# The frozen-spinor assumption behind the cancelled p₁/₂ bond: an In₂ model

Two atoms, each with one electron in a p₁/₂ spinor, can have a vanishing first-order bond: the σ and π parts of their interaction cancel. The derivation assumes that each electron stays in its atomic p₁/₂ spinor while the bond forms. This tutorial locates that assumption, drops it, and computes the bond that returns in a model of In₂.

## Premises and sign conventions

The model dimer has one 5p electron per atom. Filled shells, electron–electron repulsion and core–core repulsion are left out. Spin–orbit coupling acts within each atom, and the interaction between the atoms is spin-free and axially symmetric. All p spinors share one radial function.

Both atoms, A and B, use the same $z$ axis, which runs along the bond. Their $p_0$ orbitals therefore point in the same direction, not at each other. With $S_\sigma$ and $S_\pi$ denoting positive bonding overlaps,

$$\langle p_0^A|p_0^B\rangle=-S_\sigma,\qquad \langle p_{+1}^A|p_{+1}^B\rangle=S_\pi .$$

In the Condon–Shortley convention, with orbital momentum coupled before spin, the two spinors with $m_j=1/2$ are

$$|\tfrac12\rangle=\sqrt{\tfrac23}\,p_{+1}\beta-\sqrt{\tfrac13}\,p_0\alpha,\qquad
|\tfrac32\rangle=\sqrt{\tfrac13}\,p_{+1}\beta+\sqrt{\tfrac23}\,p_0\alpha .$$

The label in each ket is $j$. The states with $m_j=-1/2$ have the same energies by time reversal.

## The cancellation

Spin is conserved between the atoms, so $p_{+1}\beta$ overlaps with $p_{+1}\beta$ and $p_0\alpha$ with $p_0\alpha$. Inserting the spinors gives

$$S_{1/2,1/2}=\frac{2S_\pi-S_\sigma}{3},\qquad
S_{3/2,3/2}=\frac{S_\pi-2S_\sigma}{3},\qquad
S_{1/2,3/2}=\frac{\sqrt2\,(S_\sigma+S_\pi)}{3}.$$

The first overlap vanishes at $S_\sigma=2S_\pi$. The third does not.

Inversion through the bond midpoint swaps the atoms and reverses the sign of a p orbital. The g combination is therefore A − B and the u combination is A + B. For p₁/₂, the g combination is 1/3 σ bonding and 2/3 π antibonding. The u combination is 1/3 σ antibonding and 2/3 π bonding.

For the energies, take orthonormal atomic orbitals with positive bonding strengths $b_\sigma$ and $b_\pi$:

$$\langle p_0^A|h|p_0^B\rangle=b_\sigma,\qquad \langle p_{+1}^A|h|p_{+1}^B\rangle=-b_\pi .$$

In Slater–Koster notation these are $V_{pp\sigma}=b_\sigma$ and $V_{pp\pi}=-b_\pi$. The model takes $b_\sigma/b_\pi=S_\sigma/S_\pi$, with the overlaps those of the orbitals before orthogonalisation. The overlap condition then becomes the energy condition $b_\sigma=2b_\pi$.

## Where the assumption enters

Set the atomic p₁/₂ energy to zero and the p₃/₂ energy to $\Delta$. In the basis of the g combinations of $|\tfrac12\rangle$ and $|\tfrac32\rangle$, the one-electron Hamiltonian is

$$H_g=\begin{pmatrix}
\dfrac{2b_\pi-b_\sigma}{3} & \dfrac{\sqrt2\,(b_\sigma+b_\pi)}{3}\\
\dfrac{\sqrt2\,(b_\sigma+b_\pi)}{3} & \Delta+\dfrac{b_\pi-2b_\sigma}{3}
\end{pmatrix}.$$

For u, all the $b$ terms change sign.

The cancellation argument keeps the upper left element and discards the rest. This is the frozen-spinor assumption. It is the first-order result for bonding strengths small compared with $\Delta$. The discarded off-diagonal element contains the *sum* of the two strengths, so the choice $b_\sigma=2b_\pi$ cannot remove it.

## The first correction

Second-order perturbation theory adds minus the squared off-diagonal element divided by $\Delta$:

$$E_g\approx\frac{2b_\pi-b_\sigma}{3}-\frac{2(b_\sigma+b_\pi)^2}{9\Delta}.$$

At the cancellation point, write $b=b_\pi$ and $b_\sigma=2b$. The first term vanishes, and

$$E_g\approx-\frac{2b^2}{\Delta}.$$

The u level receives the same shift, because the off-diagonal element enters squared. In terms of hops, the electron goes from p₁/₂ on one atom to p₃/₂ on the other and then returns. It ends where it began, so the relative sign of the two atoms in the molecular orbital does not matter.

The levels separate at third order, where a hop between the two p₃/₂ spinors comes in between:

$$E_g=-\frac{2b^2}{\Delta}-\frac{2b^3}{\Delta^2}+\dots,\qquad
E_u=-\frac{2b^2}{\Delta}+\frac{2b^3}{\Delta^2}+\dots$$

### What the mixing does to the orbital

Let $w_\sigma$ be the σ share of the lower g orbital and $w_{3/2}$ its p₃/₂ share. To leading order,

$$w_\sigma\approx\frac13+\frac{4b}{3\Delta},\qquad w_{3/2}\approx\frac{2b^2}{\Delta^2}.$$

The σ share grows at first order in $b/\Delta$, while the p₃/₂ share grows at second order. The interatomic energy is $-2b\,w_\sigma+b(1-w_\sigma)$, which becomes $-4b^2/\Delta$. Promotion to p₃/₂ costs $\Delta\,w_{3/2}=2b^2/\Delta$. Half of the bonding gain is thus spent on promotion, and the other half is the correction found above.

## Solving without the expansion

The two-by-two problem at the cancellation point can be solved in closed form:

$$E_g=\frac{\Delta-b-\sqrt{(\Delta-b)^2+8b^2}}{2},\qquad
E_u=\frac{\Delta+b-\sqrt{(\Delta+b)^2+8b^2}}{2}.$$

These are the lower roots. The function $x-\sqrt{x^2+8b^2}$ increases with $x$, so $E_g$ lies below $E_u$. The remaining p₃/₂ states, with $m_j=\pm3/2$, are pure π and have energies $\Delta\mp b$. The lower of these equals the second diagonal element of $H_g$ at the cancellation point. The lower eigenvalue of a symmetric matrix cannot exceed a diagonal element, so $E_g$ is the lowest level of the model. Its two time-reversed partners hold both electrons, and the model binding energy relative to two p₁/₂ atoms is

$$D=-2E_g .$$

With $\Delta=0$, this gives $E_g=-2b=-b_\sigma$ and $D=4b$, an ordinary σ bond. For $b/\Delta\to0$, the ratio $D/b$ goes to zero. An intermediate case lies between these limits.

The shares follow from the eigenvector:

$$w_{3/2}=\frac{E_g^2}{E_g^2+2b^2},\qquad
w_\sigma=\frac{(1-E_g/b)^2}{3\left(1+E_g^2/2b^2\right)}.$$

## How large is it in the In₂ model?

Take an assumed spin–orbit splitting $\Delta$ = 0.3 eV and an assumed π strength $b$ = 0.2 eV. The cancellation condition then sets $b_\sigma$ = 0.400 eV. The results below belong to this model.

| Quantity | Value |
|---|---|
| $E_g$, frozen spinors | zero |
| $E_g$, first correction | −0.267 eV |
| $E_g$, full solution | −0.237 eV |
| $E_u$, full solution | −0.127 eV |
| $D$, first correction | 0.533 eV |
| $D$, full solution | 0.474 eV |
| $D$ with $\Delta=0$ | 0.800 eV |
| p₃/₂ share of the g orbital | 0.413 |
| σ share of the g orbital | 0.935 |

Frozen spinors predict no bond. Letting them mix restores a fraction 0.593 of the binding energy that the same strengths give without spin–orbit coupling. The σ share rises from 1/3 to 0.935. In this model, the correction supplies the entire bond.

## A good number from a divergent series

The first correction to $E_g$ is 1.12 times the full value. That closeness does not show that the expansion works. With $\lambda=b/\Delta$, the square root in $E_g$ contains

$$(1-\lambda)^2+8\lambda^2=1-2\lambda+9\lambda^2 .$$

Its zeros are $\lambda=(1\pm i\sqrt8)/9$, both at distance 1/3 from the origin. The power series of the square root converges inside that circle and diverges outside it. The expansion therefore requires $\Delta>3b$ for assured convergence, while the model has $\Delta/b$ = 1.50. Adding the third-order term moves the estimate from −0.267 eV to −0.444 eV, further from the full value.

The closeness comes from a crossing. The full energy is a root of

$$P(E)=E^2-(\Delta-b)E-2b^2 .$$

Inserting the first correction gives

$$P\!\left(-\frac{2b^2}{\Delta}\right)=\frac{2b^3}{\Delta^2}(2b-\Delta).$$

This vanishes at $\Delta=2b$, where the first correction equals the full energy. For $\Delta<2b$ it is positive, and the estimate lies below the lower root: the correction is too strong. For $\Delta>2b$ it is negative, and the correction is too weak. The table shows both sides.

The plot below shows $E_g/b$ against $\Delta/b$ for the full solution and the first correction, with $b_\sigma=2b_\pi$ held fixed. The curves cross at $\Delta=2b$, and the In₂ model, at $\Delta/b$ = 1.50, lies close to this crossing, on the side where the correction is too strong. Both curves stay below the frozen-spinor value of zero and approach it as $\Delta/b$ grows.

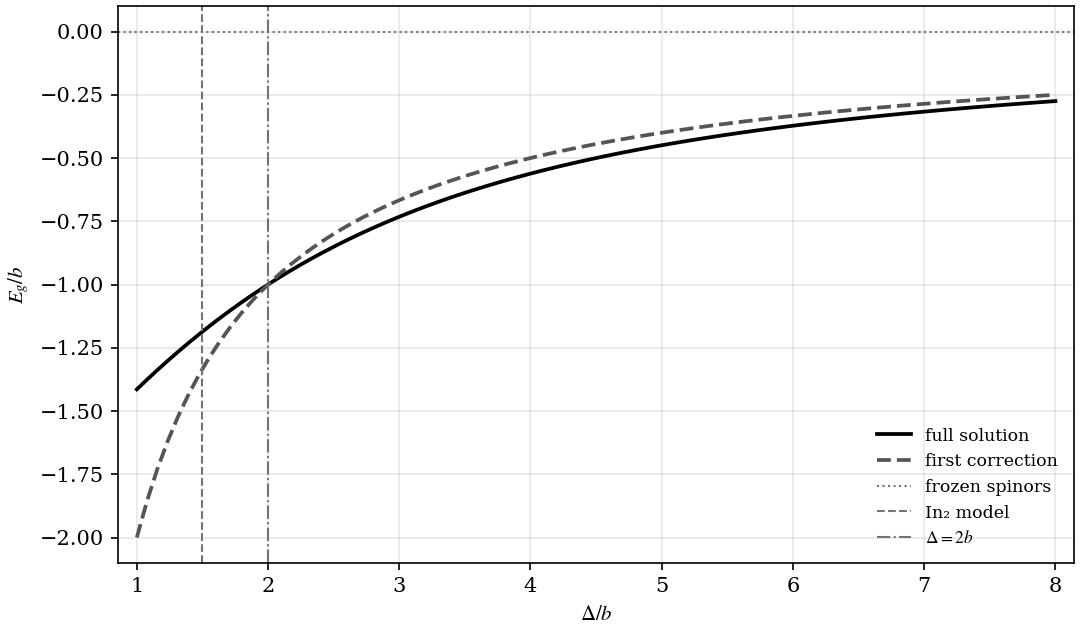

| $\Delta/b$ | First correction, $E_g/b$ | Full solution, $E_g/b$ | σ share |
|---|---|---|---|
| 1 | −2.00 | −1.41 | 0.971 |
| 2 | −1.00 | −1.00 | 0.889 |
| 4 | −0.500 | −0.562 | 0.702 |
| 8 | −0.250 | −0.275 | 0.522 |

## If the strengths miss the cancellation point

Suppose the σ strength is instead an assumed 0.5 eV, with $\Delta$ and $b_\pi$ unchanged. Frozen spinors then give $E_g=(2b_\pi-b_\sigma)/3$ = −0.0333 eV. The lower eigenvalue of the complete $H_g$ is −0.332 eV.

The response to $b_\sigma$ changes as well. The Hellmann–Feynman theorem gives $\partial E_g/\partial b_\sigma=-w_\sigma$. With frozen spinors the slope is −1/3; in the full model at the cancellation point it is −0.935. Mixing thus changes both the bond energy and its sensitivity to the σ interaction.

## Using the result

1. Find $b_\sigma$, $b_\pi$ and $\Delta$ in the same energy unit.
2. Evaluate the frozen-spinor term $(2b_\pi-b_\sigma)/3$.
3. Compare it with the mixing term $2(b_\sigma+b_\pi)^2/(9\Delta)$. Near $b_\sigma=2b_\pi$ the first term goes to zero and the second does not.
4. At the cancellation point, check whether $\Delta$ exceeds $3b_\pi$. If it does not, diagonalise the two-by-two matrix instead of adding further orders.

The cancellation is thus a statement about one matrix element. In the In₂ model, the neighbouring element restores a bond of 0.474 eV.